# Mixing ratio for the largest self-heating of sulfuric acid with an aqueous stream

A single-wafer tool for resist removal mixes sulfuric acid with an aqueous stream at the point of use, and the heat of mixing warms the liquid on its way to the wafer. With too little water, little heat is released. With too much water, the heat is spread over a large mass of liquid. Between these two cases lies a ratio that gives the hottest outlet. This tutorial derives that ratio and the temperature rise that belongs to it, first for acid free of water and then for acid that already contains some.

## 1. Premises and conventions

All quantities refer to one mole of H₂SO₄ passing through the mixer.

- $r$ is the number of moles of water added per mole of acid, with $r>0$.
- $Q(r)$ is the heat released when the two liquids are mixed at constant temperature and pressure. It is counted positive when heat leaves the liquid, so the enthalpy change of mixing is $-Q(r)$.
- $c_a$ and $c_w$ are the molar heat capacities of acid and water at constant pressure.
- $T_0$ is the common inlet temperature, $T_1$ the outlet temperature, and $\Delta T=T_1-T_0$ the rise.

The derivation rests on six premises.

1. **Heat law.** The heat released per mole of acid is
$$Q(r)=\frac{A\,r}{r+B},\qquad A>0,\; B>0 .$$
2. **Additive heat capacities.** The mixture has the heat capacity $C(r)=c_a+r\,c_w$ per mole of acid, and $c_a$ and $c_w$ are positive constants between $T_0$ and $T_1$.
3. **Adiabatic steady flow.** The mixer exchanges no heat and no shaft work with its surroundings. Changes of kinetic and potential energy are left out of the balance, as is the effect of the pressure drop on the enthalpies.
4. **Complete mixing.** The liquid leaves the mixer uniform in composition and temperature, with its heat of mixing fully released.
5. **One liquid phase.** Nothing evaporates or boils between inlet and outlet.
6. **Aqueous stream counted as water.** Dissolved species add no heat of reaction and do not change the heat capacity.

The two constants of the heat law have direct meanings. As $r\to\infty$, $Q\to A$, so $A$ is the heat released on unlimited dilution. At $r=B$, $Q=A/2$, so $B$ is the ratio at which half of that heat has been released. The derivative
$$Q'(r)=\frac{A(r+B)-Ar}{(r+B)^2}=\frac{AB}{(r+B)^2}$$
is positive and falls as $r$ grows. Each further mole of water therefore releases heat, but less than the mole before it. The first small addition releases $A/B$ per mole of water.

## 2. From the energy balance to the temperature rise

Under premise 3, the first law for steady flow says that the enthalpy leaving the mixer equals the enthalpy entering it. Per mole of acid,
$$H_{\text{mix}}(r,T_1)=H_{\text{sep}}(r,T_0),$$
where "sep" denotes the separate liquids and "mix" the mixture.

Enthalpy is a function of state, so the change from inlet to outlet may be computed along any convenient path. Take two steps:

1. Mix the liquids at the fixed temperature $T_0$. The enthalpy changes by $-Q(r)$.
2. Warm the mixture from $T_0$ to $T_1$. The enthalpy changes by $\int_{T_0}^{T_1}C(r)\,dT=(c_a+r c_w)\,\Delta T$, because the heat capacities are constant.

The two changes must add to zero:
$$-Q(r)+(c_a+r c_w)\,\Delta T=0 .$$

Solving for the rise and inserting the heat law gives
$$\boxed{\;\Delta T(r)=\frac{A\,r}{(r+B)(c_a+c_w r)}\;}$$

**Consistency of the premises.** The heat of mixing and the heat capacities are linked. At any temperature $T$,
$$H_{\text{mix}}(r,T)-H_{\text{sep}}(r,T)=-Q(r,T).$$
Differentiating with respect to $T$ at constant pressure and composition gives
$$C(r)-(c_a+r c_w)=-\frac{\partial Q}{\partial T}.$$
Additive heat capacities make the left side zero, so $Q$ does not depend on temperature. Premise 2 thus implies that one pair $A,B$ serves for the whole interval from $T_0$ to $T_1$. The other path, warming the separate liquids first and mixing them at $T_1$, then gives the same $\Delta T$.

## 3. The maximum

At both ends of the range the rise vanishes. For $r\to0$ the numerator goes to zero while the denominator tends to $B c_a$. For $r\to\infty$ the numerator grows as $r$ and the denominator as $r^2$. In between, $\Delta T$ is positive.

Since $\Delta T$ is positive, it is largest where its reciprocal is smallest. Multiply out:
$$\frac{A}{\Delta T}=\frac{(r+B)(c_a+c_w r)}{r}
=\frac{c_a r+c_w r^2+Bc_a+Bc_w r}{r}
=c_a+Bc_w+c_w r+\frac{Bc_a}{r}.$$

The first two terms do not depend on $r$. The last two pull in opposite directions, one growing with $r$ and the other falling. Completing the square gives
$$c_w r+\frac{Bc_a}{r}=\left(\sqrt{c_w r}-\sqrt{\frac{Bc_a}{r}}\right)^2+2\sqrt{Bc_a c_w}.$$

To verify this, expand the square. Its cross term is $-2\sqrt{c_w r\cdot Bc_a/r}=-2\sqrt{Bc_ac_w}$, which the last term cancels.

The square cannot be negative. It vanishes when $c_w r=Bc_a/r$, that is, when $r^2=Bc_a/c_w$. This equation has one positive root:
$$\boxed{\;r^*=\sqrt{\frac{B\,c_a}{c_w}}\;}$$

At this ratio the reciprocal takes its smallest value,
$$\frac{A}{\Delta T_{\max}}=c_a+Bc_w+2\sqrt{Bc_ac_w}=\left(\sqrt{c_a}+\sqrt{Bc_w}\right)^2,$$
and therefore
$$\boxed{\;\Delta T_{\max}=\frac{A}{\left(\sqrt{c_a}+\sqrt{Bc_w}\right)^2}\;}$$

Because the argument holds for every $r>0$, this is the global maximum, and it is reached at one ratio.

**Check by differentiation.** The quotient rule gives
$$\frac{d\,\Delta T}{dr}=A\,\frac{(r+B)(c_a+c_wr)-r\left[(c_a+c_wr)+(r+B)c_w\right]}{(r+B)^2(c_a+c_wr)^2}
=\frac{A\,(Bc_a-c_wr^2)}{(r+B)^2(c_a+c_wr)^2}.$$
The derivative is positive for $r<r^*$, zero at $r^*$ and negative for $r>r^*$. The rise climbs up to $r^*$ and falls beyond it, in agreement with the first argument.

## 4. What the optimum means

**A geometric mean.** The optimum can be written as $r^*=\sqrt{B\cdot(c_a/c_w)}$. The first factor is the ratio at which half of the available heat has been released. The second is the ratio at which the added water has the same heat capacity as the acid. The best ratio is the geometric mean of the two. The constant $A$ does not enter it: a larger $A$ raises the peak in proportion and leaves its position unchanged.

**A marginal balance.** Write $\Delta T=Q/C$. Its derivative vanishes when $Q'C=QC'$. Since $C'=c_w$, the condition becomes
$$Q'(r^*)=c_w\,\Delta T_{\max}.$$
The left side is the heat released per mole of additional water. The right side is the heat needed to warm that water from the inlet to the outlet temperature. Below $r^*$ additional water releases more heat than it needs, and the outlet becomes hotter. Above $r^*$ it releases less, and the outlet becomes cooler, even though the total heat is still increasing.

**Heat released at the peak.** Inserting $r^*$ into the heat law and into the heat capacity gives
$$Q(r^*)=A\,\frac{\sqrt{c_a}}{\sqrt{c_a}+\sqrt{Bc_w}},\qquad
C(r^*)=c_a+\sqrt{Bc_ac_w}=\sqrt{c_a}\left(\sqrt{c_a}+\sqrt{Bc_w}\right).$$
Dividing the first by the second returns $\Delta T_{\max}$. The first expression also shows that part of the heat $A$ remains unreleased at the hottest ratio, because the fraction is less than one.

## 5. Two ratios for one temperature, and the tolerance of the setting

The term $c_wr+Bc_a/r$ keeps its value when $r$ is replaced by $r^{*2}/r$, because the two parts change places. Hence
$$\Delta T(r)=\Delta T\!\left(\frac{r^{*2}}{r}\right).$$
Every rise below the maximum is reached at two ratios, one on the acid-rich side and one on the water-rich side, whose product is $r^{*2}$.

To find them for a desired rise $\tau$ with $0<\tau<\Delta T_{\max}$, set
$$c_wr+\frac{Bc_a}{r}=\frac{A}{\tau}-c_a-Bc_w$$
and multiply by $r/c_w$. The result is a quadratic equation,
$$r^2-2mr+r^{*2}=0,\qquad m=\frac{1}{2c_w}\left(\frac{A}{\tau}-c_a-Bc_w\right),$$
with the roots
$$r_\pm=m\pm\sqrt{m^2-r^{*2}} .$$
Since $\tau<\Delta T_{\max}$, we have $m>r^*$, and both roots are real and positive. The smaller root $r_-$ gives the desired temperature with the stronger acid.

**Effect of a wrong ratio.** Let $x=r/r^*$ be the actual ratio in units of the best one. Then $c_wr+Bc_a/r=\sqrt{Bc_ac_w}\,(x+1/x)$. Subtracting the minimum value $2\sqrt{Bc_ac_w}$ leaves $\sqrt{Bc_ac_w}\,(x-1)^2/x$, so that
$$\frac{\Delta T}{\Delta T_{\max}}=\frac{1}{1+\kappa\,(x-1)^2/x},\qquad
\kappa=\frac{\sqrt{Bc_ac_w}}{\left(\sqrt{c_a}+\sqrt{Bc_w}\right)^2}.$$

The number $\kappa$ has an upper bound. With $u=\sqrt{c_a}$ and $v=\sqrt{Bc_w}$ it reads $\kappa=uv/(u+v)^2$, and
$$1-4\kappa=\frac{(u+v)^2-4uv}{(u+v)^2}=\frac{(u-v)^2}{(u+v)^2}\ge0 ,$$
so $\kappa\le1/4$. Inserting this bound gives
$$\frac{\Delta T}{\Delta T_{\max}}\ge\frac{1}{1+(x-1)^2/(4x)}=\frac{4x}{(1+x)^2}.$$
This lower bound contains no property of the liquids. If the water flow is twice the best value, or half of it, the rise is still at least $8/9$ of the maximum.

## 6. Acid that already contains water

Suppose the acid feed brings $r_0$ moles of water per mole of H₂SO₄, and the tool adds $s$ moles more. The feed enters at $T_0$, so the heat from its own earlier dilution is no longer in it. By Hess's law the heat released in the mixer is the difference
$$Q(r_0+s)-Q(r_0)=A\left[\frac{r_0+s}{r_0+s+B}-\frac{r_0}{r_0+B}\right].$$

On a common denominator the numerator is
$$(r_0+s)(r_0+B)-r_0(r_0+s+B)=Bs,$$
so the heat becomes
$$Q(r_0+s)-Q(r_0)=\frac{AB\,s}{(r_0+B)(s+r_0+B)}=\frac{A_1\,s}{s+B_1},$$
with
$$A_1=\frac{AB}{B+r_0},\qquad B_1=B+r_0 .$$

The heat capacity of the outlet liquid is
$$c_a+(r_0+s)c_w=c_1+s\,c_w,\qquad c_1=c_a+r_0c_w .$$

Both expressions have the form used in Sections 1 to 3, with $A,B,c_a,r$ replaced by $A_1,B_1,c_1,s$. The earlier results carry over at once:
$$\boxed{\;s^*=\sqrt{\frac{(B+r_0)(c_a+r_0c_w)}{c_w}}\;}$$
$$\boxed{\;\Delta T_{\max}=\frac{AB}{(B+r_0)\left[\sqrt{c_a+r_0c_w}+\sqrt{(B+r_0)c_w}\right]^2}\;}$$

For $r_0=0$ they reduce to the results of Section 3. As $r_0$ grows, both factors under the root in $s^*$ increase, so the best addition of water increases. In $\Delta T_{\max}$ the numerator is fixed and both factors of the denominator increase, so the peak falls. Water in the acid feed thus lowers the attainable temperature, and a different mixing ratio cannot recover the loss.

The bound of Section 5 also carries over, with $x=s/s^*$, because its proof used the form of the rise and not the values of the constants.

## 7. From moles to flow rates

A tool doses volumes. Let $w$ be the mass fraction of H₂SO₄ in the acid feed, $M_a$ and $M_w$ the molar masses of H₂SO₄ and water, and $\rho_a$ and $\rho_w$ the densities of the two inlet streams.

A feed portion with one mole of H₂SO₄ has the mass $M_a/w$. Of this, $(1-w)M_a/w$ is water, so
$$r_0=\frac{1-w}{w}\,\frac{M_a}{M_w}.$$

The volume of this portion is $M_a/(w\rho_a)$, and the added water has the volume $sM_w/\rho_w$. The ratio of water flow to acid flow is therefore
$$\varphi=\frac{s\,M_w\,w\,\rho_a}{M_a\,\rho_w}.$$

Both volumes are measured before mixing, so a change of volume on mixing does not enter $\varphi$. At fixed feed composition and densities $\varphi$ is proportional to $s$. The quantity $x$ of Section 5 is thus also the actual flow ratio divided by the best flow ratio.

## 8. Numerical illustration: point-of-use mixing at equal inlet temperatures

Both streams enter the mixer of a single-wafer tool at 25 °C. The molar masses are 98 g/mol for H₂SO₄ and 18 g/mol for water. Two acid feeds are compared: one free of water, and one with 96 % H₂SO₄ by mass.

The remaining inputs are assumed parameters of a model acid and model water:

- $A=$ 75 kJ/mol and $B=$ 1.8
- $c_a=$ 140 J/(mol K) and $c_w=$ 75 J/(mol K)
- $\rho_a=$ 1.8 g/cm³ for either acid feed and $\rho_w=$ 1 g/cm³

The results below are those of this model.

For the second feed, Section 7 gives $r_0=$ 0.227. The constants of Section 6 are then $A_1=$ 66.6 kJ/mol, $B_1=$ 2.03 and $c_1=$ 157 J/(mol K).

| Quantity at the optimum | Water-free feed | Feed containing water |
|---|---|---|
| Added water per mole of H₂SO₄ (mol) | 1.83 | 2.06 |
| Heat released per mole of H₂SO₄ (kJ) | 37.8 | 33.6 |
| Heat capacity of the outlet liquid per mole of H₂SO₄ (J/K) | 277 | 312 |
| Temperature rise (K) | 136 | 108 |
| Outlet temperature (°C) | 161 | 133 |
| Water flow divided by acid flow, by volume | 0.606 | 0.654 |

In each column the released heat divided by the heat capacity gives the temperature rise, as the energy balance of Section 2 requires. The water in the second feed lowers the peak by 28.6 K, although the best addition of water is larger.

The water-free feed is compared with the feed of 96 % H₂SO₄ by mass in the figure, which shows the temperature rise against the water added per mole of H₂SO₄, with $A$, $B$, $c_a$ and $c_w$ fixed at the values above. The curve for the feed containing water lies lower at every addition, and its maximum sits slightly further to the right. Both curves climb steeply to the maximum and fall slowly beyond it.

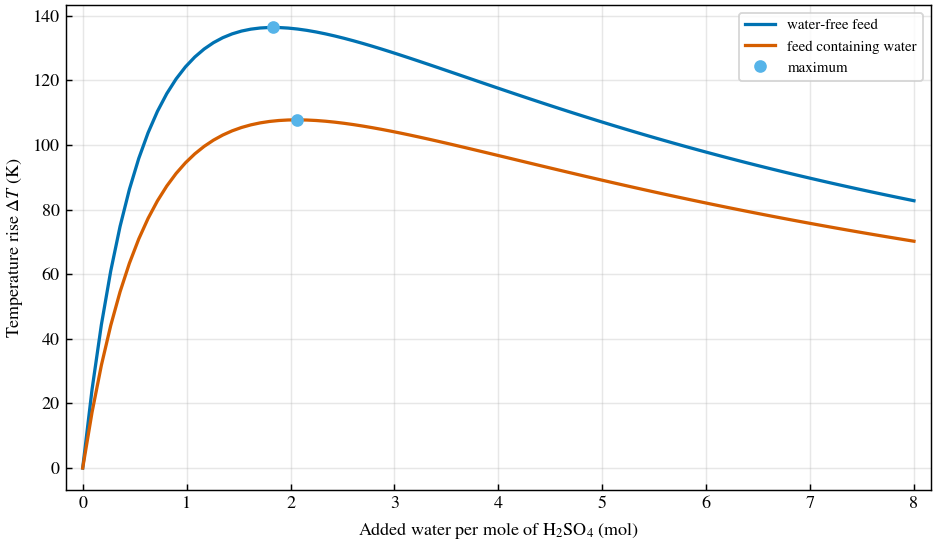

If the water flow for the second feed is set to twice its best value, the rise becomes 95.8 K instead of 108 K. This is 88.9 % of the maximum and satisfies the bound of $8/9$ from Section 5. For this model feed, the hottest outlet is therefore obtained with 0.654 volumes of water per volume of acid, and it reaches 133 °C.